# Light-hole levels with split-off mixing in a (001) film

**Result.** For a film of thickness $L$ with hard walls and zero in-plane wave vector, the light-hole levels are

$$E^{\rm LH}_n=(\gamma_1+\gamma_2)e_n+\frac{\Delta}{2}-\sqrt{\Big(\frac{\Delta}{2}-\gamma_2e_n\Big)^2+8\gamma_2^2e_n^2},\qquad e_n=\frac{\hbar^2\pi^2n^2}{2m_0L^2}.$$

The heavy-hole levels are $E^{\rm HH}_n=(\gamma_1-2\gamma_2)e_n$. For $\gamma_2e_n\gg\Delta$ the ratio $E^{\rm LH}_n/E^{\rm HH}_n$ tends to 1, while the difference $E^{\rm LH}_n-E^{\rm HH}_n$ tends to $2\Delta/3$.

## Premises and conventions

- The film fills $0<z<L$, with $z$ along [001]. It is uniform in the plane, and $k_x=k_y=0$.
- The potential is flat inside the film and infinite outside. There is no strain and no applied field.
- The states are built from the zone-centre valence manifold of a diamond-structure crystal: an orbital triplet $X,Y,Z$, transforming like $yz,zx,xy$, times spin $1/2$. Each of the six components has an envelope function of $z$.
- The kinetic energy is kept to second order in $k_z$ and acts on the orbital part alone. The spin-orbit term is independent of $k_z$.
- Hole energies are used: $E$ counts positive downward into the valence band, from the bulk valence-band edge.
- $\Delta>0$ is the bulk spin-orbit splitting, $m_0$ the free-electron mass, and $\gamma_1,\gamma_2$ are Luttinger parameters with $\gamma_2>0$ and $\gamma_1>2\gamma_2$.

## Step 1: kinetic matrix

The triplet has definite parity and $k_z$ is odd under inversion, so there is no term linear in $k_z$. The quadratic term is $(\hbar^2k_z^2/2m_0)A$, with $A$ a $3\times3$ matrix. Symmetry operations that leave $k_z^2$ unchanged restrict $A$:

- A half turn about $z$ gives $X\to-X$, $Y\to-Y$, $Z\to Z$. Hence $A_{XZ}=A_{YZ}=0$.
- A half turn about $x$ gives $X\to X$, $Y\to-Y$. Hence $A_{XY}=0$.
- A quarter turn about $z$ exchanges $X$ and $Y$ up to sign. Hence $A_{XX}=A_{YY}$.

Two constants remain. They define the Luttinger parameters used here:

$$A_{XX}=A_{YY}=\gamma_1-2\gamma_2,\qquad A_{ZZ}=\gamma_1+4\gamma_2.$$

Introduce the dimensionless angular momentum $\boldsymbol\ell$ of the triplet, $(\ell_a)_{bc}=-i\epsilon_{abc}$, with $\ell=1$. Its $\ell_z$ eigenstates are

$$|\pm1\rangle=\mp\frac{X\pm iY}{\sqrt2},\qquad |0\rangle=Z.$$

Since $\ell_z^2$ equals 1 on $X,Y$ and 0 on $Z$,

$$A=\gamma_1+4\gamma_2-6\gamma_2\,\ell_z^2 .$$

## Step 2: spin-orbit term

Take the spin-orbit operator proportional to $\boldsymbol\ell\cdot\mathbf s$, with $\mathbf s$ the dimensionless spin. With $\mathbf j=\boldsymbol\ell+\mathbf s$,

$$\boldsymbol\ell\cdot\mathbf s=\tfrac12\big[j(j+1)-2-\tfrac34\big]=\begin{cases}\tfrac12,&j=\tfrac32\\-1,&j=\tfrac12.\end{cases}$$

The bulk edge is the $j=3/2$ quartet at $E=0$, and the split-off doublet $j=1/2$ lies at $E=\Delta$. These two conditions fix the factor and the additive constant:

$$V_{\rm so}=\frac{\Delta}{3}\big(1-2\,\boldsymbol\ell\cdot\mathbf s\big).$$

Insertion gives 0 for $j=3/2$ and $\Delta$ for $j=1/2$.

## Step 3: hard walls

In the film $k_z$ becomes $-i\,d/dz$, and the six-component envelope $\mathbf F(z)$ obeys

$$\Big[-\frac{\hbar^2}{2m_0}A\frac{d^2}{dz^2}+V_{\rm so}\Big]\mathbf F=E\,\mathbf F,\qquad \mathbf F(0)=\mathbf F(L)=0.$$

Expand all components in the complete set of sine functions that vanish at the walls:

$$\mathbf F(z)=\sum_{n\ge1}\mathbf c_n\sqrt{\frac2L}\sin\frac{n\pi z}{L}.$$

Each sine is an eigenfunction of $-d^2/dz^2$ with eigenvalue $(n\pi/L)^2$. Both $A$ and $V_{\rm so}$ are independent of $z$. Different $n$ therefore do not couple, and the differential equation becomes one $6\times6$ matrix problem for each $n$:

$$H_n\mathbf c_n=E\mathbf c_n,\qquad H_n=e_n\big(\gamma_1+4\gamma_2-6\gamma_2\ell_z^2\big)+\frac{\Delta}{3}\big(1-2\,\boldsymbol\ell\cdot\mathbf s\big).$$

## Step 4: separation by angular momentum

The operator $j_z=\ell_z+s_z$ commutes with $\ell_z^2$ and with $\boldsymbol\ell\cdot\mathbf s$, hence with $H_n$. The matrix splits by the eigenvalue $m$ of $j_z$.

**$m=3/2$.** The state is $|{+1},\uparrow\rangle$. It has $\ell_z^2=1$ and $\boldsymbol\ell\cdot\mathbf s=1/2$, so

$$E^{\rm HH}_n=(\gamma_1-2\gamma_2)e_n.$$

**$m=1/2$.** The states are $|0,\uparrow\rangle$ and $|{+1},\downarrow\rangle$. Use

$$\boldsymbol\ell\cdot\mathbf s=\ell_zs_z+\tfrac12(\ell_+s_-+\ell_-s_+),\qquad \ell_+|0\rangle=\sqrt2\,|{+1}\rangle.$$

The diagonal elements of $\boldsymbol\ell\cdot\mathbf s$ are $0$ and $-1/2$, and the off-diagonal element is $1/\sqrt2$. Hence

$$H_n^{(1/2)}=\begin{pmatrix}(\gamma_1+4\gamma_2)e_n+\frac{\Delta}{3}&-\frac{\sqrt2}{3}\Delta\\[2pt]-\frac{\sqrt2}{3}\Delta&(\gamma_1-2\gamma_2)e_n+\frac{2\Delta}{3}\end{pmatrix}.$$

Reversing the signs of all $\ell_z$ and $s_z$ values leaves these matrix elements unchanged. The blocks with $m=-3/2$ and $m=-1/2$ repeat the same energies, so each level is twofold.

## Step 5: light-hole and split-off basis

The states of definite $j$ with $m=1/2$ are

$$|{\rm lh}\rangle=\frac{\sqrt2\,|0,\uparrow\rangle+|{+1},\downarrow\rangle}{\sqrt3},\qquad |{\rm so}\rangle=\frac{-|0,\uparrow\rangle+\sqrt2\,|{+1},\downarrow\rangle}{\sqrt3},$$

with $j=3/2$ and $j=1/2$ respectively. In this basis $V_{\rm so}$ is diagonal with entries $0$ and $\Delta$. The confinement term needs three elements:

$$\langle{\rm lh}|\ell_z^2|{\rm lh}\rangle=\tfrac13,\qquad \langle{\rm so}|\ell_z^2|{\rm so}\rangle=\tfrac23,\qquad \langle{\rm lh}|\ell_z^2|{\rm so}\rangle=\tfrac{\sqrt2}{3}.$$

Therefore

$$\tilde H_n=\begin{pmatrix}(\gamma_1+2\gamma_2)e_n&-2\sqrt2\,\gamma_2e_n\\-2\sqrt2\,\gamma_2e_n&\gamma_1e_n+\Delta\end{pmatrix}.$$

The off-diagonal element is the split-off mixing. It is proportional to $e_n$, so confinement mixes the two states even at zero in-plane wave vector.

## Step 6: eigenvalues

Write $g=\gamma_2e_n$. The mean of the diagonal elements is $(\gamma_1+\gamma_2)e_n+\Delta/2$, and half their difference is $\Delta/2-g$. The two roots are

$$E_\pm=(\gamma_1+\gamma_2)e_n+\frac{\Delta}{2}\pm R,\qquad R=\sqrt{\Big(\frac\Delta2-g\Big)^2+8g^2}.$$

Expanding the radicand gives

$$R^2=9g^2-g\Delta+\frac{\Delta^2}{4}=9\Big(g-\frac{\Delta}{18}\Big)^2+\frac{2\Delta^2}{9}>0,$$

so the roots never meet. For $e_n\to0$, $R\to\Delta/2$, and the roots tend to $E_-=0$ and $E_+=\Delta$. The branch that starts at the quartet edge is $E_-$. This identifies $E^{\rm LH}_n=E_-$ and proves the stated formula. $E_+$ is the split-off branch.

The lower eigenvalue of a symmetric matrix does not exceed any diagonal element. Hence $E^{\rm LH}_n\le(\gamma_1+2\gamma_2)e_n$: mixing lowers the light-hole energy relative to the four-band value.

## Step 7: splitting from the heavy hole

Define $\delta=E^{\rm LH}_n-E^{\rm HH}_n=3g+\Delta/2-R$. Multiply and divide by $3g+\Delta/2+R$. The numerator becomes

$$\Big(3g+\frac\Delta2\Big)^2-R^2=4g\Delta,$$

so

$$\delta=\frac{4g\Delta}{3g+\Delta/2+R}>0.$$

At equal $n$ the heavy hole is therefore the lower hole level.

**Weak confinement, $g\ll\Delta$.** Here $R=\Delta/2-g+O(g^2)$, and

$$\delta=4g-\frac{8g^2}{\Delta}+O(g^3).$$

The first term is the four-band splitting. The second is the leading effect of the split-off state.

**Strong confinement, $g\gg\Delta$.** Here $R=3g-\Delta/6+O(1/g)$, and

$$\delta=\frac{2\Delta}{3}-\frac{\Delta^2}{27g}+O(g^{-2}).$$

The energies share the leading coefficient $\gamma_1-2\gamma_2$, but the offset $2\Delta/3$ remains. The matrix of Step 4 shows its origin: for $g\gg\Delta$ the lower state tends to $|{+1},\downarrow\rangle$, whose diagonal energy is $(\gamma_1-2\gamma_2)e_n+2\Delta/3$.

**Between the limits.** Differentiation gives

$$\delta'(g)=3-\frac{18g-\Delta}{2R},\qquad 36R^2-(18g-\Delta)^2=8\Delta^2>0.$$

The second relation gives $|18g-\Delta|<6R$, hence $\delta'>0$. The splitting rises steadily as the film is thinned, and stays below $2\Delta/3$.

**Half of the limiting splitting.** Set $\delta=\Delta/3$. Then $R=3g+\Delta/6$. Squaring and cancelling $9g^2$ gives $2g\Delta=2\Delta^2/9$, so $g=\Delta/9$. With the definition of $e_n$, the corresponding thickness is

$$L_{1/2}(n)=3\pi n\hbar\sqrt{\frac{\gamma_2}{2m_0\Delta}}.$$

Level $n$ has more than half of the limiting splitting if $L<L_{1/2}(n)$.

The splitting follows the four-band line $4g$ at weak confinement, drops below it as $g$ grows, and levels off towards $2\Delta/3$. Plotted is $\delta/\Delta$ against $g/\Delta$ on logarithmic axes; in these units one curve serves all $n$, $L$ and $\Delta$, so no parameter has to be fixed. The vertical line marks $g=\Delta/9$, where half of the limiting splitting is reached.

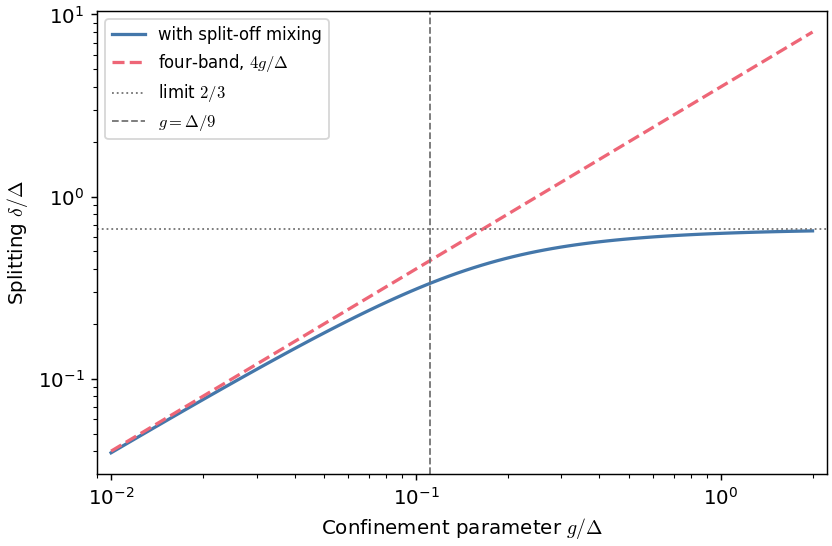

## Step 8: composition and thickness sensitivity

Let $w$ be the weight of $|{\rm so}\rangle$ in the normalised light-hole eigenvector. In the basis of Step 5, $\partial\tilde H_n/\partial\Delta$ is the projector on $|{\rm so}\rangle$. The Hellmann–Feynman theorem, applied at fixed $e_n$, gives

$$w=\frac{\partial E_-}{\partial\Delta}=\frac12\left(1-\frac{\Delta/2-g}{R}\right).$$

It tends to 0 for $g\to0$. For $g\to\infty$, $R/g\to3$ and $w\to2/3$.

The slope with respect to the confinement energy follows from $E^{\rm LH}_n=(\gamma_1-2\gamma_2)e_n+\delta(\gamma_2e_n)$:

$$\frac{\partial E^{\rm LH}_n}{\partial e_n}=\gamma_1-2\gamma_2+\gamma_2\,\delta'(g).$$

Since $\delta'(0)=4$ and $\delta'(g)\to0$ for $g\to\infty$, this slope changes from $\gamma_1+2\gamma_2$ to $\gamma_1-2\gamma_2$. With $de_n/dL=-2e_n/L$,

$$\frac{dE^{\rm LH}_n}{dL}=-\frac{2e_n}{L}\big[\gamma_1-2\gamma_2+\gamma_2\,\delta'(g)\big].$$

## Numerical illustration: silicon-on-insulator film

**Inputs.** The film thickness is $L=$ 10 nm. The splitting is $\Delta=$ 0.044 eV, a compiled value for silicon at 300 K (Ioffe Institute NSM archive). The Luttinger parameters are assumed: $\gamma_1=$ 4.3 and $\gamma_2=$ 0.35. The hard walls stand for the oxide interfaces. The levels below belong to this model film.

**First level.** The confinement energy is $e_1=$ 3.76 meV, and $g=\gamma_2e_1=$ 1.32 meV. The root is $R=$ 21.02 meV. Therefore

- heavy hole: $E^{\rm HH}_1=$ 13.5 meV;
- light hole without mixing: $(\gamma_1+2\gamma_2)e_1=$ 18.8 meV;
- light hole with mixing: $E^{\rm LH}_1=$ 18.5 meV.

Mixing lowers the first light-hole level by 0.332 meV.

**Three levels.** All energies are in meV, and $w$ is in percent.

| $n$ | $E^{\rm HH}_n$ | $(\gamma_1+2\gamma_2)e_n$ | $E^{\rm LH}_n$ | $\delta$ | $w$ |
|---|---|---|---|---|---|
| 1 | 13.5 | 18.8 | 18.5 | 4.93 | 0.791 |
| 2 | 54.1 | 75.2 | 69.5 | 15.4 | 12.6 |
| 3 | 122 | 169 | 144 | 22.5 | 35.5 |

The limiting splitting is $2\Delta/3=$ 29.3 meV. The half-splitting thickness for $n=1$ is $L_{1/2}(1)=$ 5.19 nm, which is smaller than $L$. For $n=2$ it is 10.4 nm, which is larger than $L$. The first level thus has less than half of the limiting splitting, and the second has more than half.

**Thickness sensitivity.** For the first light-hole level, $dE^{\rm LH}_1/dL=$ −3.62 meV/nm. For the first heavy-hole level, $dE^{\rm HH}_1/dL=-2E^{\rm HH}_1/L=$ −2.71 meV/nm. A thickness difference between two such films shifts the light-hole level more strongly than the heavy-hole level, to first order in that difference.